# Hydrogen permeation time lag for two entry conditions

## Statement

A flat membrane of thickness $L$ contains no hydrogen at time $t=0$. Hydrogen enters at $x=0$, diffuses with constant diffusivity $D$, and is removed at $x=L$, where its concentration is held at zero. The charge collected at the exit approaches a straight line in time. The intercept of this line on the time axis, the time lag $\tau$, depends on the entry condition:

| Entry condition | Steady flux $J_\infty$ | Time lag $\tau$ |
|---|---|---|
| A: constant concentration, $c(0,t)=c_0$ | $Dc_0/L$ | $L^2/(6D)$ |
| B: constant flux, $J_{\rm in}(t)=J_0$ | $J_0$ | $L^2/(2D)$ |

The two lags differ by a factor of 3, whatever the values of $L$, $D$, $c_0$ and $J_0$.

## Premises and conventions

The concentration $c(x,t)$ is an amount of atomic hydrogen per volume. Diffusion is one-dimensional, and no hydrogen is trapped or produced inside the membrane. For $t>0$ and $0<x<L$,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad c(L,t)=0 .$$

For $t>0$ the solution is smooth up to both faces. The membrane is initially empty in the sense that $\int_0^L c^2\,dx\to0$ as $t\to0^+$. This form of the condition admits the sudden step of the entry concentration in case A.

Fluxes are positive towards increasing $x$:

$$J_{\rm in}(t)=-D\,\frac{\partial c}{\partial x}(0,t),\qquad J(t)=-D\,\frac{\partial c}{\partial x}(L,t).$$

Each hydrogen atom reaching the exit is oxidised and delivers one electron to the circuit. With $F$ the Faraday constant, the collected charge per area, counted positive, is

$$q(t)=F\,M(t),\qquad M(t)=\int_0^t J(t')\,dt' .$$

The time lag is defined by the asymptote

$$q(t)-FJ_\infty\,(t-\tau)\to0\qquad (t\to\infty).$$

Charging at fixed current leads to case B under one further premise: a constant fraction $f$ of the cathodic current density $i_c$ supplies the net entry of hydrogen. Then $J_0=f\,i_c/F$ is constant.

## Proof

### Step 1: a weighted balance

Let $g(x)$ be a linear function with $g(L)=1$. Multiply the diffusion equation by $g$ and integrate by parts twice. Since $g''=0$,

$$\frac{d}{dt}\int_0^L g\,c\,dx
= D\left[g\frac{\partial c}{\partial x}-g'c\right]_0^L
=-J(t)+g(0)\,J_{\rm in}(t)+D\,g'(0)\,c(0,t).$$

The term in $c(L,t)$ has vanished by the exit condition. The weight is now chosen so that the unknown quantity at the entry drops out.

- **Case A.** The entry flux is unknown. The choice $g=x/L$ gives $g(0)=0$ and $g'(0)=1/L$, so the right side is $Dc_0/L-J(t)$.
- **Case B.** The entry concentration is unknown. The choice $g=1$ gives $g(0)=1$ and $g'(0)=0$, so the right side is $J_0-J(t)$.

With $J_\infty$ as listed in the table, both cases read

$$\frac{d}{dt}\int_0^L g\,c\,dx=J_\infty-J(t).$$

Integrate from $\varepsilon>0$ to $t$ and let $\varepsilon\to0$. By the Cauchy–Schwarz inequality and the initial condition, $\int_0^L g\,c(x,\varepsilon)\,dx\to0$. Hence

$$M(t)=J_\infty t-\int_0^L g(x)\,c(x,t)\,dx. \tag{1}$$

### Step 2: the steady profiles

A steady solution is linear in $x$ and vanishes at $x=L$. The entry conditions fix its slope:

$$\text{A: } c_s=c_0\left(1-\frac{x}{L}\right),\qquad \text{B: } c_s=\frac{J_0}{D}(L-x).$$

In both cases $-D\,c_s'=J_\infty$.

### Step 3: approach to the steady state

The deviation $w=c-c_s$ obeys the diffusion equation, with $w(L,t)=0$ and with $w(0,t)=0$ in case A or $\partial w/\partial x(0,t)=0$ in case B. The eigenfunctions of $d^2/dx^2$ under the same homogeneous conditions are, up to constant factors,

$$\text{A: }\varphi_n=\sin k_nx,\quad k_n=\frac{n\pi}{L},\quad n=1,2,\dots$$

$$\text{B: }\varphi_n=\cos k_nx,\quad k_n=\frac{(2n+1)\pi}{2L},\quad n=0,1,\dots$$

By the Sturm–Liouville theorem each set is orthogonal and complete on $(0,L)$, and $\int_0^L\varphi_n^2dx=L/2$. Define $w_n(t)=(2/L)\int_0^L w\,\varphi_n\,dx$. Two integrations by parts, whose boundary terms vanish, give

$$\frac{dw_n}{dt}=\frac{2D}{L}\int_0^L w\,\varphi_n''\,dx=-Dk_n^2w_n .$$

Since $c\to0$ in mean square at $t\to0^+$, the starting value is $w_n(0^+)=-a_n$, where $a_n=(2/L)\int_0^L c_s\varphi_n\,dx$. Therefore $w_n(t)=-a_n e^{-Dk_n^2t}$.

The coefficients follow by integration by parts. In case A, $\sin k_nL=0$ gives

$$a_n=\frac{2c_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin k_nx\,dx=\frac{2c_0}{Lk_n}=\frac{2c_0}{n\pi}.$$

In case B, $\cos k_nL=0$ gives

$$a_n=\frac{2J_0}{DL}\int_0^L(L-x)\cos k_nx\,dx=\frac{2J_0}{DLk_n^2}.$$

The projections of the weights are

$$\text{A: }\int_0^L\frac{x}{L}\sin k_nx\,dx=\frac{(-1)^{n+1}}{k_n},\qquad
\text{B: }\int_0^L\cos k_nx\,dx=\frac{(-1)^n}{k_n}.$$

Parseval's theorem permits the integral $\int_0^L g\,w\,dx$ to be summed term by term. Define

$$\theta=\frac{Dt}{L^2},\qquad S(\theta)=-\frac{D}{J_\infty L^2}\int_0^L g\,w\,dx .$$

Inserting the coefficients and projections yields

$$S_A(\theta)=\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2\theta},$$

$$S_B(\theta)=\frac{16}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}e^{-(2n+1)^2\pi^2\theta/4}.$$

The terms alternate in sign and decrease in magnitude. Each sum is thus positive and smaller than its first term, and it tends to zero as $\theta\to\infty$.

### Step 4: the time lag

Put $c=c_s+w$ into (1):

$$M(t)=J_\infty\left[t-\tau+\frac{L^2}{D}S(\theta)\right],\qquad
\tau=\frac{1}{J_\infty}\int_0^L g\,c_s\,dx. \tag{2}$$

Since $S\to0$, this $\tau$ is the time lag defined above. The two integrals are

$$\tau_A=\frac{L}{Dc_0}\int_0^L\frac{x}{L}\,c_0\left(1-\frac{x}{L}\right)dx
=\frac{L}{D}\left(\frac{L}{2}-\frac{L}{3}\right)=\frac{L^2}{6D},$$

$$\tau_B=\frac{1}{J_0}\int_0^L\frac{J_0}{D}(L-x)\,dx=\frac{L^2}{2D}.$$

This proves the statement. $\blacksquare$

## Consequences

**Origin of the difference.** The stock of hydrogen equals the amount entered, $M_{\rm in}$, minus the amount $M$ that has left. In case B the entry flux has its steady value from the start, so the whole steady stock $J_0L^2/(2D)$ is missing from the exit charge. In case A, adding the stock to (1) gives

$$M_{\rm in}(t)-J_\infty t\to\int_0^L(1-g)\,c_s\,dx=\frac{c_0L}{2}-\frac{c_0L}{6}=\frac{c_0L}{3}.$$

Two thirds of the steady stock $c_0L/2$ is therefore supplied by entry in excess of the steady flux. The remaining third is missing at the exit and produces the lag.

The exit charge in case A is compared with that in case B, each together with its late-time asymptote, as a function of $\theta=Dt/L^2$. Charge is scaled by $FJ_\infty L^2/D$, so the curves hold for any $L$, $D$, $c_0$ and $J_0$. Both charges approach their asymptotes from above, and these parallel lines cross zero at $\theta=1/6$ in case A and $\theta=1/2$ in case B.

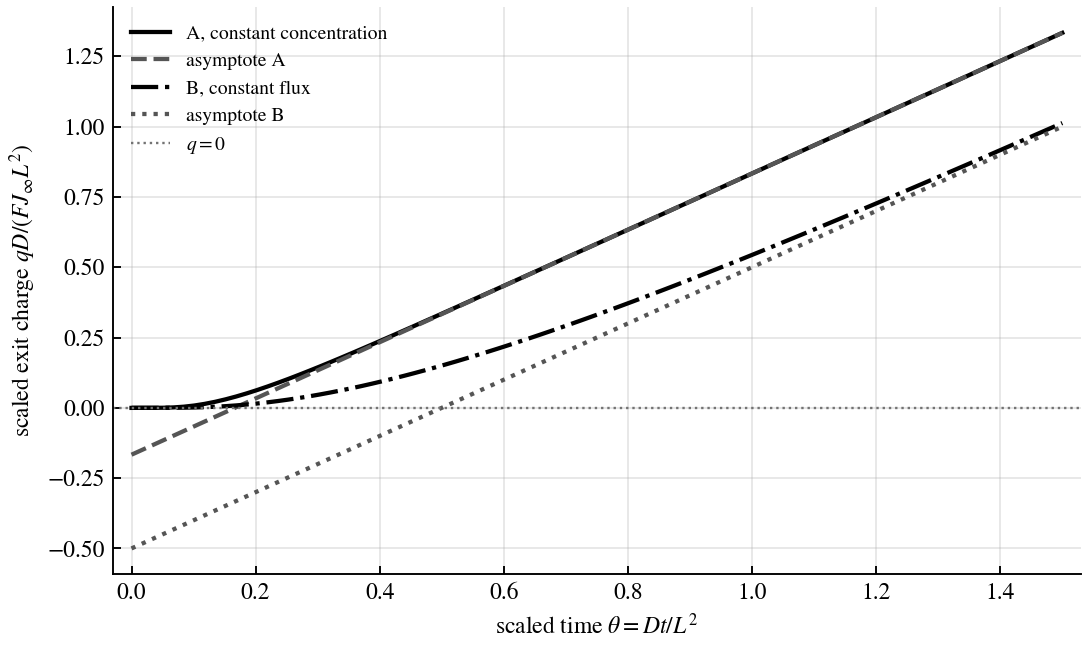

**Exit current at the time lag.** Differentiating (2) for $t>0$ gives

$$\frac{J}{J_\infty}=1-2\sum_{n=1}^{\infty}(-1)^{n+1}e^{-n^2\pi^2\theta}\quad\text{(A)},$$

$$\frac{J}{J_\infty}=1-\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}e^{-(2n+1)^2\pi^2\theta/4}\quad\text{(B)}.$$

At $t=\tau$, that is at $\theta=1/6$ in case A and $\theta=1/2$ in case B, these ratios are 0.617 and 0.629. The sums are evaluated up to $n=20$.

**Diffusivity from a measured lag.** Under the premises of case B, $D=L^2/(2\tau)$. Inserting the same lag into the formula of case A would return $L^2/(6\tau)=D/3$.

## Numerical illustration: a plated nickel foil at fixed current

A plated nickel foil of thickness 25 µm is charged at a cathodic current density of 10 A/m². The model uses an assumed hydrogen diffusivity of 10⁻¹³ m²/s and an assumed entry fraction $f=$ 0.001. The results below belong to this model.

The entry current density is $FJ_0=f\,i_c=$ 0.0100 A/m². The constant entry flux selects case B:

$$\tau_B=\frac{L^2}{2D}.$$

Its value is 3125 s. A constant entry concentration on the same foil would give $\tau_A=L^2/(6D)=$ 1042 s.

The steady concentration at the entry face is $J_0L/D=$ 25.9 mol/m³. The charge missing from the exit at late times is $FJ_0\tau_B=$ 31.2 C/m², which is also the charge equivalent of the hydrogen stored in the steady state.

After 14400 s of charging, the asymptote gives

$$q\simeq FJ_0(t-\tau_B),$$

or 112.75 C/m². Equation (2), with the sum taken up to $n=20$, gives 112.86 C/m². If the lag $\tau_B$ were evaluated with the constant-concentration formula, the inferred diffusivity would be 3.33 × 10⁻¹⁴ m²/s, one third of the value put into the model.